**Student:** Phosphorus in columnar polysilicon has two parallel paths along the columns, the grains and the boundaries. Parallel fluxes add. With boundary volume fraction $g$ and segregation $c_b=s\,c$, I get a diffusivity $(1-g)D+g\,s\,D_b$. You divide that by $1-g+gs$. Why?

**Lecturer:** Your sum multiplies the gradient of the grain concentration $c$. I want the diffusivity that multiplies the gradient of the mean concentration

$$C=(1-g)c+g\,c_b=(1-g+gs)\,c .$$

The claim is that, once $\sqrt{Dt}$ greatly exceeds the grain size $L$,

$$\frac{\partial C}{\partial t}=D_{\rm eff}\frac{\partial^2 C}{\partial z^2},\qquad D_{\rm eff}=\frac{(1-g)D+g\,s\,D_b}{1-g+g\,s}.$$

Define the share of dopant held in the boundaries, $w=gs/(1-g+gs)$. Then $D_{\rm eff}=(1-w)D+wD_b$, a weighted mean that lies between $D$ and $D_b$. Your sum exceeds $D_b$ as soon as $s>1/g$, although no atom moves with a diffusivity above $D_b$.

**Student:** But you have put $c_b=s\,c$ across the whole section. Segregation equilibrium holds at the interface. Who says the middle of the grain agrees?

**Lecturer:** Nobody yet. It has to come out of the derivation, so here are two that don't presume it.

## The model

**Lecturer:** Let $z$ run along the columns and $x$ across them. I idealise the columns as slabs that repeat with period $L$. A grain has half-width $\ell=(1-g)L/2$, a boundary has half-width $a=gL/2$. Put $x=0$ at a grain's midplane, so that the next boundary's midplane is at $x=L/2$. Then

$$\partial_t c=D(\partial_x^2+\partial_z^2)c\quad(0<x<\ell),\qquad \partial_t c_b=D_b(\partial_x^2+\partial_z^2)c_b\quad(\ell<x<L/2),$$

and at $x=\ell$

$$c_b=s\,c,\qquad D\,\partial_x c=D_b\,\partial_x c_b .$$

The constants $D$, $D_b>D$ and $s$ don't depend on concentration, the grains don't grow, and the layer is unbounded along $z$.

## First route: decay rates of concentration waves

**Lecturer:** Take a dopant profile that is mirror-symmetric about every midplane, and resolve it into waves along $z$. Try $c=X(x)\cos kz\,e^{-\lambda t}$ and $c_b=Y(x)\cos kz\,e^{-\lambda t}$. The equations become

$$X''=-q^2X,\quad q^2=\frac{\lambda}{D}-k^2;\qquad Y''=p^2Y,\quad p^2=k^2-\frac{\lambda}{D_b}.$$

Symmetry gives $X=\cos qx$ and $Y=Y_0\cosh p(L/2-x)$. The interface conditions are

$$Y_0\cosh pa=s\cos q\ell,\qquad Dq\sin q\ell=D_bY_0\,p\sinh pa .$$

Eliminate $Y_0$:

$$D\,q\tan q\ell=s\,D_b\,p\tanh pa .\tag{1}$$

**Student:** That has infinitely many roots $\lambda$ for each $k$. You can't just pick the one you like.

**Lecturer:** Then sort them.

- For $\lambda<Dk^2$, $q$ is imaginary and the left side is negative while the right is positive. There is no root.
- For $Dk^2<\lambda<D_bk^2$ and $q\ell<\pi/2$, the left side rises from zero as $\lambda$ grows, while the right side falls and reaches zero at $\lambda=D_bk^2$. They cross once. Call this the slow root.
- For $\lambda>D_bk^2$, write $p=ip'$. The right side becomes $-sD_bp'\tan p'a$. As long as $q\ell$ and $p'a$ are both below $\pi/2$, the two sides have opposite signs.

So every other root has $q\ell\ge\pi/2$ or $p'a\ge\pi/2$. That means $\lambda\ge\pi^2D/(4\ell^2)$ or $\lambda\ge\pi^2D_b/(4a^2)$. Since $\ell$ and $a$ are below $L/2$ and $D_b>D$, each of these bounds is above $\pi^2D/L^2$. All other modes therefore decay faster than $e^{-\pi^2Dt/L^2}$, and they are gone when $\sqrt{Dt}\gg L$.

**Student:** Fine, one root survives. It still solves a transcendental equation, not $\lambda=D_{\rm eff}k^2$.

**Lecturer:** First bound it. For $0<y<\pi/2$ we have $\tan y\ge y$, and for $y>0$ we have $\tanh y\le y$. Equation (1) then gives $Dq^2\ell\le sD_bp^2a$, or

$$(\lambda-Dk^2)\,\ell\le s\,(D_bk^2-\lambda)\,a .$$

Solve for $\lambda$ and use $\ell:a=(1-g):g$. The result is $\lambda\le D_{\rm eff}k^2$.

Now follow the waves that shape the profile at time $t$, those with a fixed value of $\kappa=D_{\rm eff}k^2t$. For them

$$q^2\ell^2\le\frac{(D_{\rm eff}-D)k^2\ell^2}{D}\le\kappa\frac{\ell^2}{Dt},\qquad p^2a^2\le k^2a^2\le\kappa\frac{a^2}{Dt}.$$

Both vanish as $Dt/L^2$ grows. Then $\tan q\ell\to q\ell$ and $\tanh pa\to pa$ in ratio, the inequality above becomes an equality, and

$$\lambda\to k^2\,\frac{\ell D+s\,a\,D_b}{\ell+s\,a}=D_{\rm eff}k^2 .$$

**Student:** And my question about the middle of the grain?

**Lecturer:** Answered by the same limit. Across the grain $X$ runs from 1 to $\cos q\ell\to1$, and in the boundary $Y\to s$. The ratio $c_b/c=s$ now holds over the whole section.

**Student:** How much of the initial profile goes into the slow mode?

**Lecturer:** Write $u=c$ in the grain and $u=c_b/s$ in the boundary. With weight $\rho=1$ in the grain and $\rho=s$ in the boundary, the lateral modes of $u$ at fixed $k$ are orthogonal. The slow one tends to $u=1$, so its amplitude tends to $\int\rho u\,dx/\int\rho\,dx$, the initial mean concentration divided by $1-g+gs$. The mean that it carries is this amplitude times $1-g+gs$. The factor cancels, and each wave of $C$ evolves as

$$C_k(t)\to C_k(0)\,e^{-D_{\rm eff}k^2t},$$

which is the diffusion equation for $C$ with $D_{\rm eff}$.

**Student:** What is the first correction?

**Lecturer:** Keep one more order, $y\tan y=y^2+y^4/3$ and $y\tanh y=y^2-y^4/3$, and insert $\lambda=D_{\rm eff}k^2-Bk^4$ in (1). The terms in $k^4$ give

$$B=(1-w)\frac{\ell^2(D_{\rm eff}-D)^2}{3D}+w\,\frac{a^2(D_b-D_{\rm eff})^2}{3D_b}.\tag{2}$$

Keep it in mind; the second route has to reproduce it.

## Second route: the wandering of one atom

**Lecturer:** Forget waves. Follow one dopant atom, independent of the others. Nothing in the model depends on $z$, so its lateral walk takes no notice of its position along the column. Let $\theta$ be the fraction of the time $t$ that it spends in boundaries. For a given lateral path, the displacement $\Delta z$ is a sum of independent steps with zero mean. It is Gaussian, with variance

$$2t\,[D+(D_b-D)\,\theta].$$

Averaging over lateral paths,

$$\langle\cos k\Delta z\rangle=\big\langle e^{-k^2t[D+(D_b-D)\theta]}\big\rangle .\tag{3}$$

**Student:** And $\theta$ is $g$, the volume fraction?

**Lecturer:** That would hold for $s=1$. The lateral probability density obeys the same interface conditions as the concentration. Its equilibrium has no flux and a density $s$ times as high in the boundary as in the grain. The probability of being in a boundary is therefore

$$w=\frac{gs}{1-g+gs}.$$

An atom that starts from lateral equilibrium has $\langle\theta\rangle=w$, so at every $t$

$$\langle\Delta z^2\rangle=2t\,[D+(D_b-D)w]=2D_{\rm eff}t .$$

**Student:** At every $t$? Then you never needed $\sqrt{Dt}\gg L$.

**Lecturer:** For the mean square I didn't. But (3) is a mixture of Gaussians with different widths, and a mixture doesn't solve one diffusion equation. I need $\theta$ to settle on $w$.

Let $h=1$ in the boundary and $h=0$ in the grain, and let $K(\tau)$ be the equilibrium covariance of $h$ at two times separated by $\tau$. Then

$$\mathrm{Var}\,\theta=\frac{2}{t^2}\int_0^t(t-\tau)K(\tau)\,d\tau\le\frac2t\int_0^\infty K\,d\tau .$$

**Student:** The inequality needs $K\ge0$.

**Lecturer:** It does. Let $m(x,\tau)$ be the expected value of $h-w$ a time $\tau$ after a start at $x$. The walk obeys detailed balance, so $K(\tau)=\langle m(x,\tau/2)^2\rangle$, which isn't negative.

For the integral, define $f(x)=\int_0^\infty m\,d\tau$, the excess boundary time earned by starting at $x$. Then $\int_0^\infty K\,d\tau=\langle(h-w)f\rangle$. By detailed balance $m$ obeys the lateral diffusion equation, is continuous at $x=\ell$, and has $D\,m'$ on the grain side equal to $sD_b\,m'$ on the boundary side. It starts at $h-w$ and ends at zero. Integrating over $\tau$,

$$Df''=w\ \ (\text{grain}),\qquad D_bf''=-(1-w)\ \ (\text{boundary}).$$

With no slope at the midplanes,

$$f'=\frac{wx}{D}\ \ (\text{grain}),\qquad f'=\frac{(1-w)(L/2-x)}{D_b}\ \ (\text{boundary}).$$

The interface condition asks for $w\ell=s(1-w)a$, which is the definition of $w$. An integration by parts now gives

$$\langle(h-w)f\rangle=\frac{\int_0^{\ell}Df'^2dx+s\int_{\ell}^{L/2}D_bf'^2dx}{\ell+sa}=w(1-w)\,\tau_c,$$

$$\tau_c=\frac{w\ell^2}{3D}+\frac{(1-w)a^2}{3D_b}.$$

**Student:** So the variance of $\theta$ is at most $2w(1-w)\tau_c/t$. It goes to zero, but is $\sqrt{Dt}\gg L$ really enough when $D_b$ is much larger than $D$? A small error in $\theta$ is multiplied by $D_b$.

**Lecturer:** Then compare the spread of the atom's path-averaged diffusivity with $D_{\rm eff}$:

$$\frac{(D_b-D)^2\,\mathrm{Var}\,\theta}{D_{\rm eff}^2}\le\frac{2}{t}\,\frac{w(1-w)(D_b-D)^2\tau_c}{D_{\rm eff}^2}.$$

Insert $\tau_c$. In the grain term use $w(D_b-D)\le D_{\rm eff}$; it is at most $\ell^2/(3D)$. In the boundary term use $wD_b\le D_{\rm eff}$; it is at most $a^2/(3D_{\rm eff})\le a^2/(3D)$. Because $\ell+a=L/2$, we have $\ell^2+a^2\le L^2/4$, and

$$\frac{(D_b-D)^2\,\mathrm{Var}\,\theta}{D_{\rm eff}^2}\le\frac{L^2}{6Dt}.$$

The ratio $D_b/D$ has dropped out. When $\sqrt{Dt}\gg L$, the bracket in (3) settles on $D_{\rm eff}$. At fixed $D_{\rm eff}k^2t$ the average tends to $e^{-D_{\rm eff}k^2t}$, the transform of one Gaussian with variance $2D_{\rm eff}t$. Adding up independent atoms gives the diffusion equation for $C$.

**Student:** My atoms start in the grains, not in lateral equilibrium.

**Lecturer:** Suppose the starting density is nowhere more than $M$ times the equilibrium density. Then the mean of $(\theta-w)^2$ is at most $M$ times its equilibrium value, and it still vanishes as $1/t$. For a uniform start in the grains, $M=1/(1-w)$.

**Student:** And equation (2)?

**Lecturer:** At long times $\mathrm{Var}\,\theta\to2w(1-w)\tau_c/t$. Expand the logarithm of (3) to second order in $k^2$. The decay rate is $D_{\rm eff}k^2-Bk^4$ with

$$B=\tfrac{t}{2}(D_b-D)^2\,\mathrm{Var}\,\theta=w(1-w)(D_b-D)^2\tau_c .$$

Put $D_{\rm eff}-D=w(D_b-D)$ and $D_b-D_{\rm eff}=(1-w)(D_b-D)$ into (2), and you find the same expression.

## Numbers for a model film

**Student:** Show me a case.

**Lecturer:** Take a model of phosphorus in columnar polysilicon with $L=$ 50 nm, held at 1000 °C for 14400 s. The other constants are assumed: a boundary width of 0.5 nm, $D=$ 10⁻¹³ cm²/s, $D_b=$ 10⁻¹¹ cm²/s and $s=$ 50. The results belong to this model.

| Quantity | Value |
|---|---|
| boundary volume fraction $g$ | 0.0100 |
| dopant share in boundaries $w$ | 0.336 |
| $D_{\rm eff}$ | 3.42 × 10⁻¹² cm²/s |
| your sum $(1-g)D+gsD_b$ | 5.10 × 10⁻¹² cm²/s |
| $\sqrt{Dt}$ | 379 nm |
| $\sqrt{D_{\rm eff}t}$ | 2.22 µm |
| $\pi^2Dt/L^2$ | 568 |

Your sum is too large by the factor $1-g+gs=$ 1.49.

Your sum climbs past $D_b$ near $s=1/g$, whereas $D_{\rm eff}$ levels off below $D_b$. Both are plotted against the segregation $s$, with $g=$ 0.0100, $D=$ 10⁻¹³ cm²/s and $D_b=$ 10⁻¹¹ cm²/s held fixed. They coincide at $s=1$ and separate as $s$ grows.

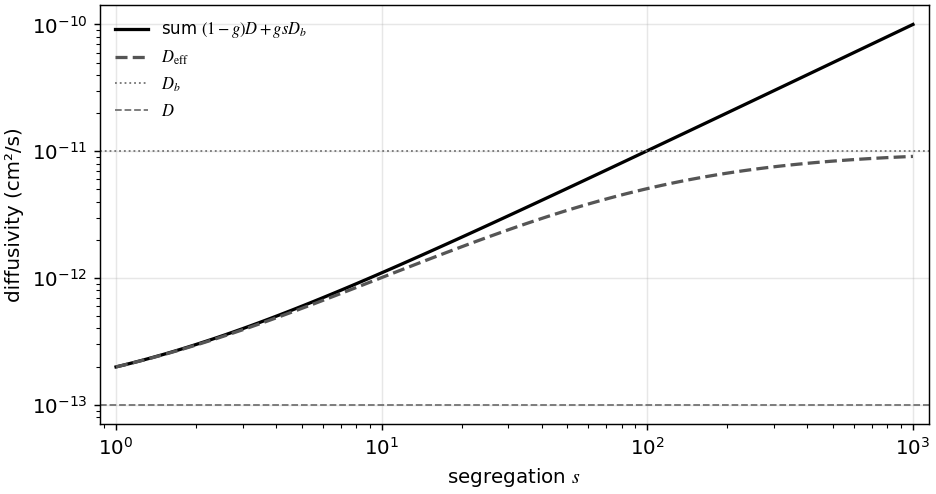

**Student:** And the error of the limit itself?

**Lecturer:** Take the wave with $D_{\rm eff}k^2t=1$. Solving (1) numerically puts its decay rate below $D_{\rm eff}k^2$ by a fraction 8.88 × 10⁻⁴. The correction $B/(D_{\rm eff}^2t)$ gives 8.88 × 10⁻⁴, and the bound $L^2/(12Dt)$, half of the one for the spread, is 0.00145.

## What each route assumes

**Student:** So what did I have to grant you?

**Lecturer:** For both routes:

- $D$, $D_b$ and $s$ are constant, and the interface is at segregation equilibrium at all times.
- The section is the same at every $z$, the grains keep their size, and no dopant is lost or created.
- The layer is unbounded along $z$, and $D_b>D$ for the criterion in terms of $\sqrt{Dt}$.

The wave route also assumes slabs, and a dopant profile symmetric about each midplane. It works with concentrations and needs no picture of single atoms.

The atom route also assumes that the atoms move independently, and that their starting density is bounded relative to lateral equilibrium. It needs no symmetry of the whole profile, because a walk folded back at the midplanes has the same $\theta$.

**Student:** Real columns aren't slabs.

**Lecturer:** The share $w$ contains areas and $s$, not shapes. For another section that is uniform along $z$, the atom route gives the same $D_{\rm eff}$ provided the lateral walk has this equilibrium and $\int_0^\infty K\,d\tau$ is finite. The slab shape enters through $\tau_c$, and with it through the numerical factor in $L^2/(6Dt)$.